DIPOLE PLASMON OF A SMALL METAL SPHERE: WHICH d⊥?

1. Model and conventions

System: a particle of a wiring metal, modelled as a jellium sphere of radius R in vacuum.
- Fields vary as exp(−iωt). Retardation and bulk damping are left out.
- Bulk permittivity: ε = 1 − ωp²/ω².
- z = r − R, positive outwards. ρ is the induced charge density at the surface.
- d(ω) = ∫zρ dz / ∫ρ dz is the Feibelman parameter d⊥. Negative d: charge centroid inside the metal.
- The tangential parameter d∥ is zero, so the normal component of D, continued to r = R from both sides, is continuous.
- Work to first order in d/R at fixed l.

Electron model: uniform density n₀ up to a hard wall at R, none beyond. The displacement ξ obeys

−mω²ξ = e∇φ − (mβ²/n₀)∇n₁, with ξ_r = 0 at r = R.

β is taken as independent of frequency. The divergence of this equation, with n₁ = −n₀∇·ξ and ∇²φ = en₁/ε₀, gives

β²∇²n₁ = (ωp² − ω²)n₁. (1)

Parameters: assumed ħωp = 15 eV, assumed β = 1.5 × 10⁶ m/s, and R = 5 nm.

Sphere modes for any d(ω):
- Across the surface layer E_r goes from E_in to E_out, and ∫ρ dz = ε₀(E_out − E_in).
- Integration by parts gives the jump of the continued potentials: φ_out − φ_in = d(E_out − E_in).
- Outside φ = A(R/r)^(l+1), inside φ = B(r/R)^l. Hence
  A − B = (d/R)[(l+1)A + lB],
  (l+1)A = −εlB.
- Elimination: (l+1) + εl = (d/R)l(l+1)(ε − 1).
- Insert ε:

ω² = ωp² [l/(2l+1)] [1 − (l+1)d(ω)/R]. (2)

2. Attempt: WRONG, with a wrong answer

W1. The correction in (2) is already of order 1/R, so a leading value of d will do.
W2. Take the static value. At ω = 0, (1) gives n₁ ∝ exp(ωp z/β) for z < 0, so d(0) = −β/ωp.
W3. Put l = 1 in (2): ω² = (ωp²/3)[1 + 2β/(ωpR)].
W4. Take the root to first order: blue shift δω = β/(√3 R).

Wrong answer: ħδω = 0.114 eV.

3. Symptom

Solve the same electron model without expanding in 1/R.

- With κ² = (ωp² − ω²)/β², the density that is regular at the centre is n₁ ∝ i_l(κr), a modified spherical Bessel function.
- Inside, φ = B(r/R)^l + C i_l(κr)/i_l(κR). Outside as before.
- Let y = κR i_l′(κR)/i_l(κR). There is no charge sheet, so φ and φ′ are continuous:
  A = B + C,
  −(l+1)A = lB + yC.
- ξ_r = 0 at the wall gives lB + (ω²/ωp²)yC = 0.
- Elimination:

ω² = ωp² [l/(2l+1)] [1 + (l+1)/y]. (3)

For l = 1, with x = κR:

y = (x² + 2 − 2x coth x)/(x coth x − 1).

Numerical root of (3) at R = 5 nm: ħδω = 0.142 eV. Ratio to the attempt: 1.24.

If the attempt were right to first order, this ratio would tend to 1 as R grows. At R = 500 nm, in the same electrostatic equations, it is 1.22. The discrepancy is therefore in the first-order coefficient itself.

4. Faulty line

W2. W1 permits an error in d that vanishes as R → ∞. The difference between d(0) and d at the plasmon frequency does not vanish: the unshifted dipole mode sits at ωp/√3, whatever the radius.

The static profile also fails (1) at that frequency. The left side is ωp²n₁, the right side (2/3)ωp²n₁.

5. Mended derivation

Step 1. Unshifted frequency: ω_l0 = ωp√(l/(2l+1)).

Step 2. For d smooth near ω_l0, d(ω) − d(ω_l0) is of order 1/R. In (2) it is multiplied by another 1/R. To first order, therefore, d is taken at ω_l0:

ω_l = ω_l0 [1 − (l+1)d(ω_l0)/(2R)].

Re d gives the shift: blue for Re d < 0, red for Re d > 0. Im d > 0 gives surface damping, with amplitude decay rate ω_l0(l+1) Im d/(2R).

Step 3. Near the surface, to leading order in 1/R, (1) gives n₁ ∝ exp(κz) for z < 0. The centroid is at −1/κ:

d(ω) = −β/√(ωp² − ω²), for ω < ωp.

This d is real, so the model has a shift and no surface damping.

Step 4. ωp² − ω_l0² = ωp²(l+1)/(2l+1), hence

d(ω_l0) = −(β/ωp)√((2l+1)/(l+1)).

Step 5. Insert into step 2:

δω_l = β√(l(l+1))/(2R).

For the dipole: δω₁ = β/(√2 R).

Numbers for l = 1:
- d(0) = −0.0658 nm; d(ωp/√3) = −0.0806 nm.
- Unshifted energy: 8.66 eV.
- Mended shift: 0.140 eV.
- The root of (3) lies 1.6 % above the mended shift at R = 5 nm, and 0.016 % above it at R = 500 nm.

6. Size of the error, and the planar comparison

Sphere: attempt/mended = √((l+1)/(2l+1)). For the dipole this is √(2/3), so the attempt is 18.4 % too low, or 25.6 meV at R = 5 nm. The percentage does not depend on R, β or ωp.

The radius R is varied at fixed ħωp = 15 eV and β = 1.5 × 10⁶ m/s, and the dipole shifts are plotted relative to the mended shift β/(√2 R). As R grows, the root of (3) approaches the mended shift from above, while the attempt stays at 0.816 of it.

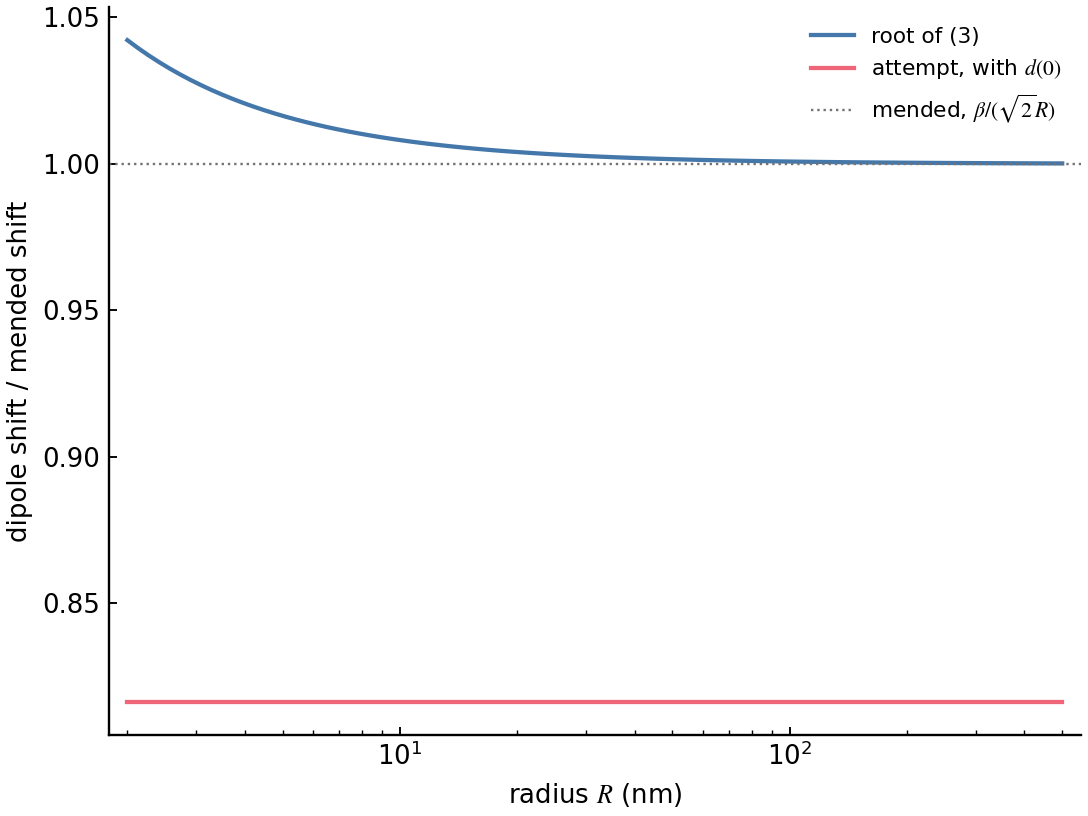

Planar surface: let l → ∞ in (2) with q = l/R fixed and q|d| small:

ω² = (ωp²/2)(1 − qd).

With d taken at ωp/√2, d = −√2 β/ωp and δω = βq/2. With d(0), δω = βq/(2√2), which is 29.3 % too low.

Dipole sphere against the plane at q = 1/R, R = 5 nm:
- d at the plasmon frequency: sphere 0.140 eV, plane 0.0987 eV, ratio √2 = 1.41.
- d(0) in both: sphere 0.114 eV, plane 0.0698 eV, ratio 1.63.

The slip does not cancel in the comparison, because sphere and plane have different plasmon frequencies and hence different d.

For general l the mended ratio of sphere to plane at q = l/R is √((l+1)/l). In this model the first-order shift of the sphere equals that of the plane at q = √(l(l+1))/R, and the choice q = l/R becomes equivalent as l → ∞.